\section*{Question}

A round pad of radius $a$ on a glass interposer delivers a heat flow $Q$, spread uniformly over the pad. The back of the glass, at depth $t$, sits on a large copper heat sink. I let the heat spread in a cone of half-angle $\phi$ and add up the resistances of thin discs, each of area $\pi(a+z\tan\phi)^2$. This gives
\begin{equation}
R_{\rm discs}=\int_0^t\frac{dz}{\pi k(a+z\tan\phi)^2}=\frac{t}{\pi k a\,(a+t\tan\phi)} .
\label{discs}
\end{equation}
The value drops to zero as $\phi$ approaches a right angle, so it cannot be an upper bound for every angle. Can the cone picture be turned into a rigorous upper bound on the resistance, and if so, which angle is best?

\section*{Answer}

Yes. Write $\tau=\tan\phi$. Multiplying your result by $1+\tau^2/2$ makes it an upper bound for every $\tau\ge 0$:
\begin{equation}
R_{\rm mean}\le\Bigl(1+\frac{\tau^2}{2}\Bigr)\frac{t}{\pi k a\,(a+t\tau)} .
\label{bound}
\end{equation}
The extra factor accounts for the sideways part of the heat flow. The proof compares the true flow with a trial flow that conserves energy.

\subsection*{Premises and conventions}

The slab fills $0<z<t$, with $z$ pointing from the heated face to the back. Its conductivity $k$ is uniform, isotropic and independent of temperature, and the state is steady. The temperature $T$ is measured from that of the back face, which is isothermal, so $T=0$ at $z=t$. The flux entering the top is $Q/(\pi a^2)$ for $r<a$ and zero for $r>a$. The slab extends sideways without limit, and $T\to0$ as $r\to\infty$. The resistance is defined with the mean temperature of the disc:
\begin{equation}
R_{\rm mean}=\frac{T_{\rm mean}}{Q},\qquad
T_{\rm mean}=\frac{1}{\pi a^2}\int_{r<a}T\,dA .
\end{equation}

The true flux is $\mathbf q=-k\nabla T$, with $\nabla\cdot\mathbf q=0$. A trial flux $\mathbf p$ has to meet these conditions:
\begin{itemize}
\item it has zero divergence, and its normal component is continuous across any surface where $\mathbf p$ itself jumps;
\item its $z$ component on the top face equals the prescribed flux;
\item it vanishes beyond some finite radius.
\end{itemize}
It need not be the gradient of any temperature, and its distribution over the back face is free.

\subsection*{Step 1: the true flow minimises the dissipation integral}

Define
\begin{equation}
D[\mathbf p]=\frac1k\int|\mathbf p|^2\,dV .
\end{equation}
Put $\mathbf w=\mathbf p-\mathbf q$. Then
\begin{equation}
D[\mathbf p]=D[\mathbf q]+\frac2k\int\mathbf q\cdot\mathbf w\,dV+\frac1k\int|\mathbf w|^2\,dV .
\label{split}
\end{equation}
Since $\nabla\cdot\mathbf w=0$, the divergence theorem turns the middle integral into a surface integral with outward normal $\mathbf n$:
\begin{equation}
\frac1k\int\mathbf q\cdot\mathbf w\,dV=-\int\nabla T\cdot\mathbf w\,dV=-\oint T\,\mathbf w\cdot\mathbf n\,dS=0 .
\label{cross}
\end{equation}
Each part of the surface contributes nothing:
\begin{itemize}
\item On the top, $\mathbf p$ and $\mathbf q$ have the same normal component, so $\mathbf w\cdot\mathbf n=0$.
\item On the back, $T=0$.
\item On a distant cylinder, $\mathbf p=0$. For $r>a$ the temperature is a sum of terms $K_0(\mu_n r)\cos(\mu_n z)$ with $\mu_n=(n-\tfrac12)\pi/t$ and $n=1,2,\dots$, so $T$ and $\mathbf q$ decay exponentially and the contribution tends to zero.
\item On an internal surface where $\mathbf p$ jumps, the contributions of the two sides cancel, because $T$ and the normal component of $\mathbf w$ are continuous.
\item At the rim of the disc, the step in the prescribed flux makes $|\mathbf q|$ grow as the logarithm of the distance. Cut out a small tube of radius $\varepsilon$ around the rim. For a trial flux that is bounded there, the integral over the tube's surface is of order $\varepsilon|\ln\varepsilon|$ and vanishes with $\varepsilon$.
\end{itemize}
The last term of \eqref{split} is not negative, hence $D[\mathbf p]\ge D[\mathbf q]$.

\subsection*{Step 2: the minimum is the resistance}

Apply the divergence theorem to $\mathbf q$ itself. The outward normal on the top is $-\hat{\mathbf z}$, so $\mathbf q\cdot\mathbf n=-Q/(\pi a^2)$ on the disc. The rest of the surface drops out as before, and
\begin{equation}
D[\mathbf q]=-\oint T\,\mathbf q\cdot\mathbf n\,dS=\frac{Q}{\pi a^2}\int_{r<a}T\,dA=Q\,T_{\rm mean}=Q^2R_{\rm mean}.
\end{equation}
Together with step 1, every admissible trial flux gives
\begin{equation}
R_{\rm mean}\le\frac{D[\mathbf p]}{Q^2}.
\label{thomson}
\end{equation}

\subsection*{Step 3: a cone of heat flow}

Let $b(z)=a+\tau z$ be the radius of the cone at depth $z$. Inside it, $r<b$, take
\begin{equation}
p_z=\frac{Q}{\pi b^2},\qquad p_r=\frac{\tau r}{b}\,p_z=\frac{Q\,\tau r}{\pi b^3},
\end{equation}
and outside it take $\mathbf p=0$. This flux is admissible. Its divergence inside the cone is
\begin{equation}
\frac1r\frac{\partial(r p_r)}{\partial r}+\frac{\partial p_z}{\partial z}
=\frac{2Q\tau}{\pi b^3}-\frac{2Q\tau}{\pi b^3}=0 .
\end{equation}
On the side of the cone, $r=b$, the ratio $p_r/p_z$ equals $\tau$. The flow there runs along the surface, so its normal component is zero on both sides. At $z=0$, $b=a$ and $p_z=Q/(\pi a^2)$ on the disc, as required.

The dissipation per unit depth follows by integrating over the cross-section:
\begin{equation}
\int_0^b(p_z^2+p_r^2)\,2\pi r\,dr
=\frac{Q^2}{\pi^2b^4}\Bigl(\pi b^2+\frac{\tau^2}{b^2}\,\frac{2\pi b^4}{4}\Bigr)
=\frac{Q^2}{\pi b^2}\Bigl(1+\frac{\tau^2}{2}\Bigr).
\end{equation}
The 1 comes from the downward flow and $\tau^2/2$ from the radial flow, which the stack of discs leaves out. The depth integral is the one in \eqref{discs}:
\begin{equation}
\int_0^t\frac{dz}{(a+\tau z)^2}=\frac1\tau\Bigl(\frac1a-\frac1{a+\tau t}\Bigr)=\frac{t}{a(a+t\tau)} .
\end{equation}
The final form also holds at $\tau=0$. Dividing by $k$ and inserting the result in \eqref{thomson} proves \eqref{bound}.

The same proof covers a slab of finite width with adiabatic side walls, provided the base of the cone, of radius $a+t\tau$, fits inside it. Both $\mathbf p$ and $\mathbf q$ then have zero normal component on the walls.

\subsection*{Step 4: the best angle}

With $s=t/a$, the bound is $t/(\pi k a^2)$ times
\begin{equation}
f(\tau)=\frac{1+\tau^2/2}{1+s\tau},\qquad
f'(\tau)=\frac{\tfrac12 s\tau^2+\tau-s}{(1+s\tau)^2}.
\end{equation}
The numerator of $f'$ is negative at $\tau=0$ and increases with $\tau$. It therefore has one positive zero, which is the minimum of $f$:
\begin{equation}
\tau_*=\frac{\sqrt{1+2s^2}-1}{s}.
\label{best}
\end{equation}
At this point $\tau_*(1+s\tau_*)=s(1+\tau_*^2/2)$, so $f(\tau_*)=\tau_*/s$. The best cone thus gives
\begin{equation}
R_{\rm mean}\le\frac{\tau_*}{\pi k a}=\frac{\sqrt{a^2+2t^2}-a}{\pi k a t}.
\label{bestbound}
\end{equation}
For a deep slab, $s\to\infty$, the best slope tends to $\tan\phi=\sqrt2$ and the bound to $\sqrt2/(\pi k a)$.

\subsection*{Step 5: an exact value for comparison}

The temperature can also be written as a Hankel integral,
\begin{equation}
T=\frac{Q}{\pi k a}\int_0^\infty\frac{J_1(\lambda a)}{\lambda}\,J_0(\lambda r)\,\frac{\sinh[\lambda(t-z)]}{\cosh(\lambda t)}\,d\lambda .
\end{equation}
Each component is harmonic and vanishes at $z=t$. The flux at $z=0$ is the prescribed one, because $\int_0^\infty J_1(\lambda a)J_0(\lambda r)\,d\lambda$ equals $1/a$ for $r<a$ and zero for $r>a$. The mean of $J_0(\lambda r)$ over the disc is $2J_1(\lambda a)/(\lambda a)$. Setting $x=\lambda a$ gives
\begin{equation}
R_{\rm mean}=\frac{2}{\pi k a}\int_0^\infty\frac{J_1(x)^2}{x^2}\tanh(sx)\,dx .
\label{exact}
\end{equation}
For $s\to\infty$ the integral tends to $4/(3\pi)$ and $R_{\rm mean}$ to $8/(3\pi^2ka)$. The deep-slab bound exceeds this by the factor $3\pi\sqrt2/8=$ 1.67.

\subsection*{Numbers for a glass interposer}

Take a model interposer with an assumed conductivity $k=$ 1 W/(m K), thickness $t=$ 0.3 mm and pad radius $a=$ 0.05 mm. The pad delivers $Q=$ 0.005 W. The copper heat sink enters through the isothermal back face, and the glass is taken as unbounded sideways.

Here $s=$ 6, and \eqref{best} gives $\tan\phi=$ 1.26, a half-angle of 51.5 degrees. The base of this cone has a radius of 0.427 mm. The results are:
\begin{itemize}
\item upper bound \eqref{bestbound}: 8000 K/W;
\item exact value \eqref{exact}, integrated numerically: 5040 K/W;
\item stack of discs \eqref{discs} at the same angle: 4470 K/W.
\end{itemize}
The stack of discs falls below the exact value, while the bound lies above it by a factor of 1.59. For this model, the mean temperature of the pad is therefore guaranteed to be at most 40.0 K above that of the back face.

Step 4, the choice of the best angle, is illustrated by plotting the bound \eqref{bound} and the stack of discs \eqref{discs} against the half-angle $\phi$, with $k=$ 1 W/(m K), $t=$ 0.3 mm and $a=$ 0.05 mm held fixed. The bound stays above the exact resistance and has its minimum at the best angle, whereas the stack of discs keeps falling as the cone widens and crosses the exact value.

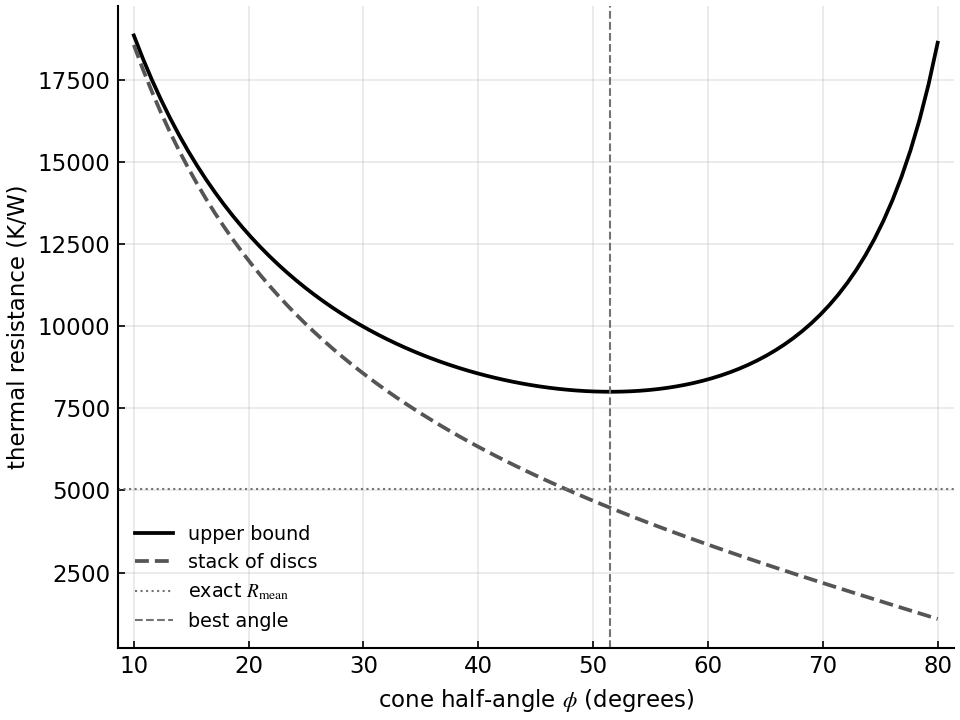

